# Where does the blue band go?

The first unfolded bands are out. The test system is a one-dimensional model crystal, one electron in a cosine potential, calculated in a supercell of three primitive cells. A second, longer cosine of strength $W$ makes the three cells unequal.

The supercell calculation knows only a folded wave vector $K$, which stands for three primitive ones, such as $k_0$, $k_1$ and $k_2$. To share a state out among them, I sort its plane waves. Each has wave vector $K+n/3$ (in bohr⁻¹), and the remainder of $n$ on division by 3 says which of the three points it belongs to. The squared coefficients in each pile add up to the weight there, drawn as the height of the shading.

In panel (b), I follow the blue line across the three dotted lines. Its energy is the same at all three, as it must be: it is one state, plotted three times. The shading differs. It is thick at $k_0$, a sliver at one of the other points, and lost in the line at the third. Why such unequal leaks, when the long cosine links every pair of points about equally?

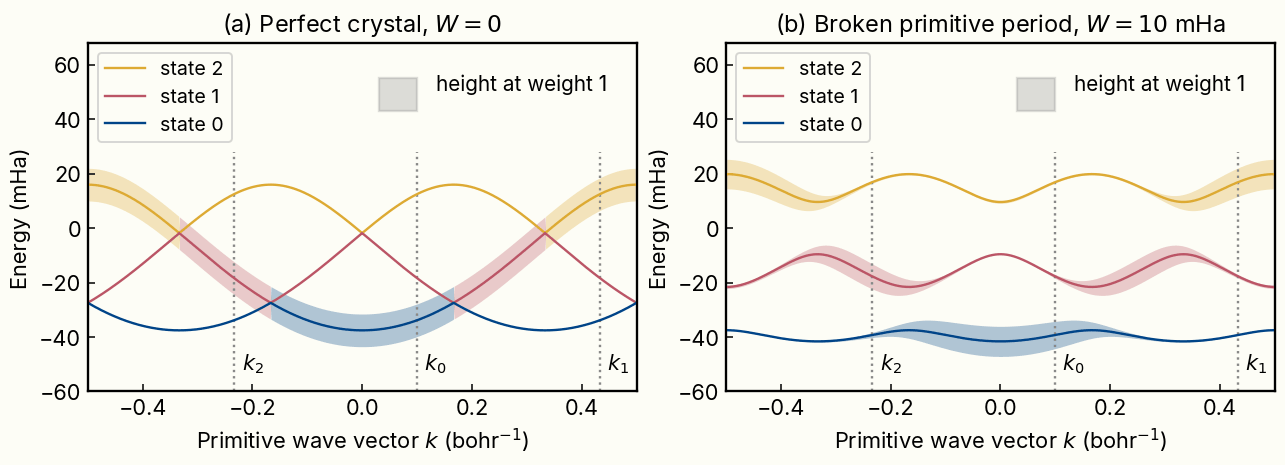

## A sum with three levels

Panel (a) supplies the ingredients. With $W=0$ nothing connects the piles, so each dotted line crosses just one shaded curve. I keep only those three levels and let $W=10$ mHa couple each pair. (The true couplings are 0.80 to 0.98 of $W$, so this is a little generous.)

Now I need the distance from the blue line in (b) up to the shaded levels in (a). I read about 21 mHa to the level at $k_2$ and 51 mHa to the one at $k_1$. With amplitude $c_0=1$ at $k_0$, the Schrödinger equation gives

$$-21\,c_2=10\,(1+c_1),\qquad -51\,c_1=10\,(1+c_2).$$

The solution is $c_2=-0.422$ and $c_1=-0.113$. Squaring, and dividing by the total of 1.191, gives weights of 0.84 at $k_0$, 0.15 at $k_2$ and 0.01 at $k_1$.

Held against the grey square, the blue shading at $k_0$ and $k_2$ has these proportions. At $k_1$, a hundredth of the square is thinner than the drawn line.

There is also an equation I haven't used, the one for $k_0$ itself. It says that the blue level should move by $10\,(c_1+c_2)=-5.4$ mHa when $W$ is switched on. Comparing the blue line at $k_0$ in the two panels, I find that shift to within my reading error.

## Distance is only half the reason

The level at $k_1$ is farther away, so it should mix less. But with the direct link alone, $c_1$ would be $-10/51=-0.196$, and its square would be three times what I found.

The rest is interference. Amplitude also reaches $k_1$ by way of $k_2$, and it arrives with the opposite sign. That is the bracket $(1+c_2)$, which is only 0.58. So the weight at $k_1$ is small partly because the state mixes so well with $k_2$.

## What the settings do

- **Supercell size** sets the number of piles. Three cells give three points, and the line pattern repeats three times across each panel. The shading picks out the primitive band among the copies.
- **$W$** sets how far a state spreads. At $W=0$ the shading is all or nothing, and it jumps from one colour to the next where the lines meet. In (b) one colour fades while the next grows.

The spread doesn't simply follow $W^2$, though. At $W=1$ mHa the full calculation puts 0.0039 of the blue state at $k_2$; at 10 mHa it puts 0.157 there, a factor of 40 instead of 100. My sum shows what holds it back: the blue level has been pushed down, away from the level it mixes with; the detour through $k_1$ cancels some of the amplitude; and the three weights must still share a total of one.